\section*{Maximum entropy with momentum and angular momentum, and the Barnett field}

\subsection*{1. Premises and conventions}

A many-particle system has a time-independent Hamiltonian $H$, total momentum $\mathbf P$, total angular momentum $\mathbf J=\mathbf L+\mathbf S$ (orbital plus spin) and particle number $N$. SI units are used, and all quantities refer to the inertial laboratory frame. The premises are:

\begin{enumerate}
\item $N$ and the components of $\mathbf P$ and $\mathbf J$ that are constrained commute with $H$. A component that is not conserved has no constraint, and its multiplier is set to zero. A ribbon periodic along $x$ can thus conserve $P_x$, and a disc with an axisymmetric wall can conserve $J_z$.
\item Equilibrium is the density operator $\rho$ that maximises $S_{\rm ent}=-k_B\operatorname{Tr}\rho\ln\rho$ at given averages $E=\langle H\rangle$, $\langle\mathbf P\rangle$, $\langle\mathbf J\rangle$ and $\langle N\rangle$.
\item Multipliers that reproduce these averages exist, with $\beta>0$ and a finite partition function.
\end{enumerate}

\textbf{Predict.} With energy alone fixed, the answer is $e^{-\beta H}/Z$. What should join $H$ in the exponent when momentum and angular momentum are fixed too?

\subsection*{2. The maximising density operator}

Each constraint adds its operator with a multiplier. Write the multipliers as $\beta$, $\beta\mathbf v$, $\beta\boldsymbol\Omega$ and $\beta\mu$, and propose
\begin{equation}
\sigma=\frac{e^{-\beta K}}{Z},\qquad
K=H-\mathbf v\cdot\mathbf P-\boldsymbol\Omega\cdot\mathbf J-\mu N,\qquad
Z=\operatorname{Tr}e^{-\beta K}.
\label{eq:sigma}
\end{equation}
Components of $\mathbf P$ and $\mathbf J$ need not commute with each other, so the proof must not assume that they do.

Let $\rho$ have eigenvalues $p_i$ and eigenvectors $|i\rangle$, and let $\sigma$ have eigenvalues $q_j>0$ and eigenvectors $|j\rangle$. The weights $w_{ij}=|\langle i|j\rangle|^2$ sum to one over either index. From $\ln x\le x-1$ with $x=q_j/p_i$ follows $p_i\ln(p_i/q_j)\ge p_i-q_j$, which also holds at $p_i=0$ with $0\ln0=0$. Hence
\begin{equation}
\operatorname{Tr}\rho(\ln\rho-\ln\sigma)
=\sum_{ij}w_{ij}\,p_i\ln\frac{p_i}{q_j}
\ge\sum_{ij}w_{ij}(p_i-q_j)=1-1=0 .
\label{eq:klein}
\end{equation}
Equality requires $p_i=q_j$ wherever $w_{ij}\neq0$. Then $\langle i|\rho-\sigma|j\rangle=(p_i-q_j)\langle i|j\rangle=0$ for all $i,j$, so $\rho=\sigma$.

\textbf{Predict.} Insert $\ln\sigma=-\beta K-\ln Z$. Which part of the result can still depend on $\rho$?

For every $\rho$ that meets the constraints, $\langle K\rangle$ is the same number. Therefore
\begin{equation}
S_{\rm ent}(\rho)\le-k_B\operatorname{Tr}\rho\ln\sigma
=k_B\bigl(\beta\langle K\rangle+\ln Z\bigr)=S_{\rm ent}(\sigma),
\label{eq:max}
\end{equation}
with equality for $\rho=\sigma$ alone. Since $K$ is a sum of conserved operators, $[H,K]=0$, and $\sigma$ is stationary.

\subsection*{3. What the multipliers mean}

For a change $dA$ of an operator $A$, cyclicity of the trace gives $d\operatorname{Tr}e^A=\operatorname{Tr}(e^A\,dA)$, even if $A$ and $dA$ do not commute. Apply this to $A=-\beta K$ at fixed $H$, with averages now written without brackets:
\begin{equation}
d\ln Z=-E\,d\beta+\mathbf P\cdot d(\beta\mathbf v)
+\mathbf J\cdot d(\beta\boldsymbol\Omega)+N\,d(\beta\mu).
\label{eq:dlnZ}
\end{equation}
The entropy in \eqref{eq:max} is
\begin{equation}
\frac{S_{\rm ent}}{k_B}=\ln Z+\beta E-\beta\mathbf v\cdot\mathbf P
-\beta\boldsymbol\Omega\cdot\mathbf J-\beta\mu N .
\end{equation}

\textbf{Predict.} On differentiating, which terms survive: those with changes of the multipliers, or those with changes of the averages?

The changes of the multipliers cancel against \eqref{eq:dlnZ}. With $T=1/(k_B\beta)$ the remainder reads
\begin{equation}
dE=T\,dS_{\rm ent}+\mathbf v\cdot d\mathbf P
+\boldsymbol\Omega\cdot d\mathbf J+\mu\,dN .
\label{eq:first}
\end{equation}
At fixed $\mathbf P$ and $N$ this is $dE=T\,dS_{\rm ent}+\boldsymbol\Omega\cdot d\mathbf J$. So $\mathbf v$ and $\boldsymbol\Omega$ are the energy costs of momentum and angular momentum at fixed entropy. The next section shows that they are also the velocity and angular velocity of the motion.

\subsection*{4. The motion is rigid and the temperature uniform}

Now take a gas of fermions, treated semiclassically. A particle at position $\mathbf r$ with momentum $\mathbf p$ and spin component $s$ along $\boldsymbol\Omega$ has energy $\varepsilon(\mathbf p)+V(\mathbf r)$ and angular momentum $\mathbf r\times\mathbf p$ plus spin. Interactions cause collisions, but their energy is left out of $K$. A weak, rotationally symmetric spin--orbit coupling, whose energy is left out as well, lets spin and orbital motion exchange angular momentum. Their sum is then the conserved quantity, and one $\boldsymbol\Omega$ serves both.

Because $\boldsymbol\Omega\cdot(\mathbf r\times\mathbf p)=(\boldsymbol\Omega\times\mathbf r)\cdot\mathbf p$, the one-particle part of $K$ is
\begin{equation}
k=\varepsilon(\mathbf p)+V(\mathbf r)-\mathbf u(\mathbf r)\cdot\mathbf p-\Omega s-\mu,
\qquad \mathbf u(\mathbf r)=\mathbf v+\boldsymbol\Omega\times\mathbf r .
\label{eq:k}
\end{equation}
Each state is empty or filled once and contributes the factor $1+e^{-\beta k}$ to $Z$. Its mean occupation is therefore
\begin{equation}
f=\frac{e^{-\beta k}}{1+e^{-\beta k}}=\frac{1}{e^{\beta k}+1}.
\label{eq:f}
\end{equation}
This is the drifted Fermi distribution.

\textbf{Predict.} The particle velocity is $\partial\varepsilon/\partial\mathbf p$, which need not be proportional to $\mathbf p$. Is the mean velocity still $\mathbf u$?

Define $G=-\beta^{-1}\ln(1+e^{-\beta k})$, so that $dG/dk=f$. Suppose $\varepsilon-\mathbf u\cdot\mathbf p$ grows at least linearly with $|\mathbf p|$ in every direction. Then $G$ vanishes at large momentum, and the integral of its gradient is zero:
\begin{equation}
0=\int\frac{\partial G}{\partial\mathbf p}\,d^dp
=\int\left(\frac{\partial\varepsilon}{\partial\mathbf p}-\mathbf u\right)f\,d^dp
\quad\Longrightarrow\quad
\left\langle\frac{\partial\varepsilon}{\partial\mathbf p}\right\rangle_{\mathbf r}
=\mathbf v+\boldsymbol\Omega\times\mathbf r .
\label{eq:rigid}
\end{equation}
A conical tip of $\varepsilon$ at $\mathbf p=0$ does no harm: $G$ is continuous there, so a small circle around the tip contributes nothing in the limit of zero radius.

The flow \eqref{eq:rigid} satisfies $(\mathbf u_1-\mathbf u_2)\cdot(\mathbf r_1-\mathbf r_2)=0$ for any two points, since $\boldsymbol\Omega\times(\mathbf r_1-\mathbf r_2)$ is perpendicular to $\mathbf r_1-\mathbf r_2$. Distances between points carried by the flow stay fixed. The motion is a rigid translation plus a rigid rotation, and the same $\beta$ multiplies the particle energy at every $\mathbf r$, so $T$ is uniform.

\subsection*{5. Why momentum-conserving collisions leave it alone}

Consider a local collision $1+2\to3+4$ that conserves energy, momentum and total spin component.

\textbf{Predict.} What happens to the sum $k_1+k_2$ in such a collision?

All four particles share the same $\mathbf r$, so $\mathbf u$ and $V$ are common to them, and $k_1+k_2=k_3+k_4$. From \eqref{eq:f}, $f/(1-f)=e^{-\beta k}$. Hence
\begin{equation}
\frac{f_1f_2}{(1-f_1)(1-f_2)}=e^{-\beta(k_1+k_2)}
=e^{-\beta(k_3+k_4)}=\frac{f_3f_4}{(1-f_3)(1-f_4)},
\end{equation}
or
\begin{equation}
f_1f_2(1-f_3)(1-f_4)=f_3f_4(1-f_1)(1-f_2).
\label{eq:balance}
\end{equation}
With equal transition probabilities for the forward and reverse processes, gain and loss cancel pair by pair. These collisions do not damp the drift.

\subsection*{6. The Barnett field}

Let the magnetic moment of the spins be $\gamma\mathbf S$, with $\gamma$ carrying its sign. A field $\mathbf B$ parallel to $\boldsymbol\Omega$ that couples to the spins alone adds $-\gamma\mathbf B\cdot\mathbf S$ to $H$.

\textbf{Predict.} Collect the terms of $K$ that are linear in $\mathbf S$. What field would do the work of the rotation?

The terms are
\begin{equation}
-\gamma\mathbf B\cdot\mathbf S-\boldsymbol\Omega\cdot\mathbf S
=-\gamma\left(\mathbf B+\frac{\boldsymbol\Omega}{\gamma}\right)\cdot\mathbf S,
\qquad
\mathbf B_\Omega=\frac{\boldsymbol\Omega}{\gamma}.
\label{eq:barnett}
\end{equation}
At a given orbital drift $\mathbf u(\mathbf r)$, the spin averages depend on $\mathbf B$ and on the spin term of the rotation through this sum. Define the spin susceptibility by $\chi=\mu_0\,\partial M/\partial B$ at vanishing total field, and let the spins have no magnetisation there. To first order, with $\mathbf B=0$,
\begin{equation}
\mathbf M=\frac{\chi}{\mu_0}\mathbf B_\Omega
=\frac{\chi\,\boldsymbol\Omega}{\mu_0\gamma}.
\label{eq:M}
\end{equation}
For $\chi>0$ the mean spin points along $\boldsymbol\Omega$. If $\gamma<0$, the magnetisation points against it.

\subsection*{7. The drifted electron gas of a graphene model}

The model keeps the conduction electrons of a graphene sheet, with $\varepsilon=v_F|\mathbf p|$, two valleys and two spin states. The sheet is a disc with axisymmetric $V(r)$, so $\mathbf v=0$ and the drift speed at radius $r$ is $u=\Omega r$. Put $b=u/v_F$ and let $\theta$ be the angle between $\mathbf p$ and $\mathbf u$. Then
\begin{equation}
\varepsilon-\mathbf u\cdot\mathbf p=v_Fp\,(1-b\cos\theta),
\end{equation}
which grows with $p$ in every direction if $b<1$. This is required wherever there are electrons.

\textbf{Predict.} At fixed $T$ and fixed $\mu-V$, does the drift raise or lower the density?

Define
\begin{equation}
\eta=\frac{\mu-V(r)}{k_BT},\qquad
\delta=\frac{\hbar\Omega}{2k_BT},\qquad
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1}.
\end{equation}
For spin $\pm\hbar/2$ the term $-\Omega s$ shifts $\eta$ to $\eta\pm\delta$. Substituting $x=v_Fp(1-b\cos\theta)/(k_BT)$ at fixed $\theta$ separates the radial and angular integrals:
\begin{equation}
n_\pm=\frac{2}{(2\pi\hbar)^2}\left(\frac{k_BT}{v_F}\right)^2F_1(\eta\pm\delta)
\int_0^{2\pi}\frac{d\theta}{(1-b\cos\theta)^2}.
\end{equation}
The angular integral follows from $\int_0^{2\pi}d\theta/(a-b\cos\theta)=2\pi/\sqrt{a^2-b^2}$ for $a>b$. Applying $-\partial/\partial a$ gives
\begin{equation}
\int_0^{2\pi}\frac{d\theta}{(a-b\cos\theta)^2}=\frac{2\pi a}{(a^2-b^2)^{3/2}} .
\label{eq:ang}
\end{equation}
At $a=1$, and to first order in $\delta$, the total density is
\begin{equation}
n=n_++n_-=\frac{2}{\pi}\left(\frac{k_BT}{\hbar v_F}\right)^2
\frac{F_1(\eta)}{(1-b^2)^{3/2}} .
\label{eq:n}
\end{equation}
The drift raises the density at fixed $T$ and $\mu-V$.

For the momentum, apply $\tfrac12\,\partial/\partial b$ to \eqref{eq:ang} and set $a=1$:
\begin{equation}
\int_0^{2\pi}\frac{\cos\theta\,d\theta}{(1-b\cos\theta)^3}
=\frac{3\pi b}{(1-b^2)^{5/2}} .
\end{equation}
The radial integral now holds $x^2$ and equals $2F_2(\eta)$. Dividing the momentum density by $n$ gives the mean momentum per electron along the drift,
\begin{equation}
\bar p=\frac{3k_BT}{v_F}\,\frac{F_2(\eta)}{F_1(\eta)}\,\frac{b}{1-b^2}.
\label{eq:pbar}
\end{equation}

For the spins, integration by parts gives $dF_1/d\eta=F_0=\ln(1+e^\eta)$. The spin imbalance to first order is
\begin{equation}
n_+-n_-=n\,\frac{F_0}{F_1}\,\delta
=\frac{\hbar\Omega}{2}\,\frac{\partial n}{\partial\mu},
\qquad \frac{\partial n}{\partial\mu}=\frac{n}{k_BT}\frac{F_0(\eta)}{F_1(\eta)},
\end{equation}
where the derivative is taken at fixed $b$ and $T$. Each spin carries the moment $\pm\gamma\hbar/2$, so the moment per area is
\begin{equation}
M_A=\frac{\gamma\hbar}{2}(n_+-n_-)
=\frac{\gamma\hbar^2}{4}\frac{\partial n}{\partial\mu}\,\Omega .
\label{eq:MA}
\end{equation}

\textbf{Predict.} Does this agree with \eqref{eq:M}?

A field $B$ in place of the spin term of the rotation replaces $\Omega$ by $\gamma B$ in \eqref{eq:MA}. The sheet susceptibility, which has the dimension of a length, is therefore
\begin{equation}
\chi_A=\mu_0\frac{\partial M_A}{\partial B}
=\frac{\mu_0\gamma^2\hbar^2}{4}\frac{\partial n}{\partial\mu},
\end{equation}
and $\chi_A\Omega/(\mu_0\gamma)$ reproduces \eqref{eq:MA}.

\subsection*{8. Numerical illustration}

Take a ring of radius 1000 nm in the disc, at 100 K, with local electron density 10¹² cm$^{-2}$ and drift speed 10⁵ m/s. The assumed model parameters are $v_F=$ 10⁶ m/s and a spin $g$ factor of 2, with $\gamma=-ge/(2m_e)$.

\textbf{Predict.} Which carries more angular momentum per electron, the orbital drift or the spin?

\emph{Rotation.} The angular velocity is $\Omega=u/r=$ 1.00 × 10¹¹ s$^{-1}$, and $b=$ 0.100.

\emph{Distribution.} Solving \eqref{eq:n} for $\eta$ gives 13.3, so the local chemical potential $\mu-V$ is 115 meV. The spin shift is $\delta=$ 0.00382, below one hundredth, and the first-order spin formulas apply.

Solving \eqref{eq:n} for $\eta$ fixes the drifted Fermi distribution \eqref{eq:f}, plotted here without the small spin shift for momenta parallel ($p_u>0$) and antiparallel ($p_u<0$) to $\mathbf u$, at $T=$ 100 K and $b=$ 0.100, with the undrifted distribution at the same $\eta=$ 13.3 for comparison. The drift moves the half-filled point on the forward side out from $v_Fp/(k_BT)=$ 13.3 to 14.8, and on the backward side in to 12.1.

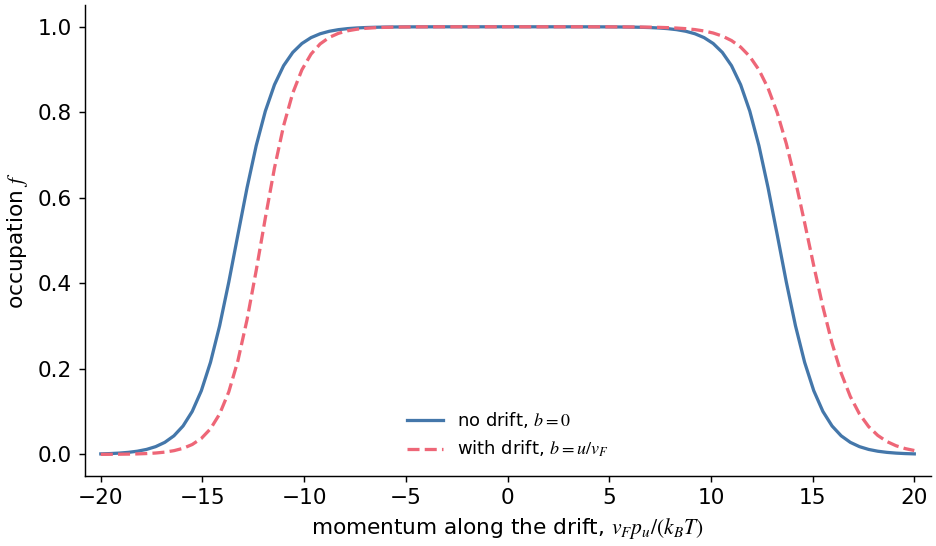

\emph{Orbital angular momentum.} Equation \eqref{eq:pbar} gives $\bar p=$ 1.92 × 10⁻²⁷ kg\,m/s. The orbital angular momentum per electron is $r\bar p=$ 18.2 $\hbar$.

\emph{Spin.} The Barnett field is $B_\Omega=\Omega/\gamma=$ −0.569 T, where the minus sign means opposite to $\boldsymbol\Omega$. With $\chi_A=$ 1.15 × 10⁻⁷ nm, the moment per area is −5.63 × 10⁸ Bohr magnetons per cm$^2$. The mean spin per electron is 2.82 × 10⁻⁴ $\hbar$ along $\boldsymbol\Omega$, less than a thousandth of the orbital part.

In this model one angular velocity thus fixes both the drift of the Fermi distribution and the polarisation of its spins, while the orbital drift carries nearly all the angular momentum.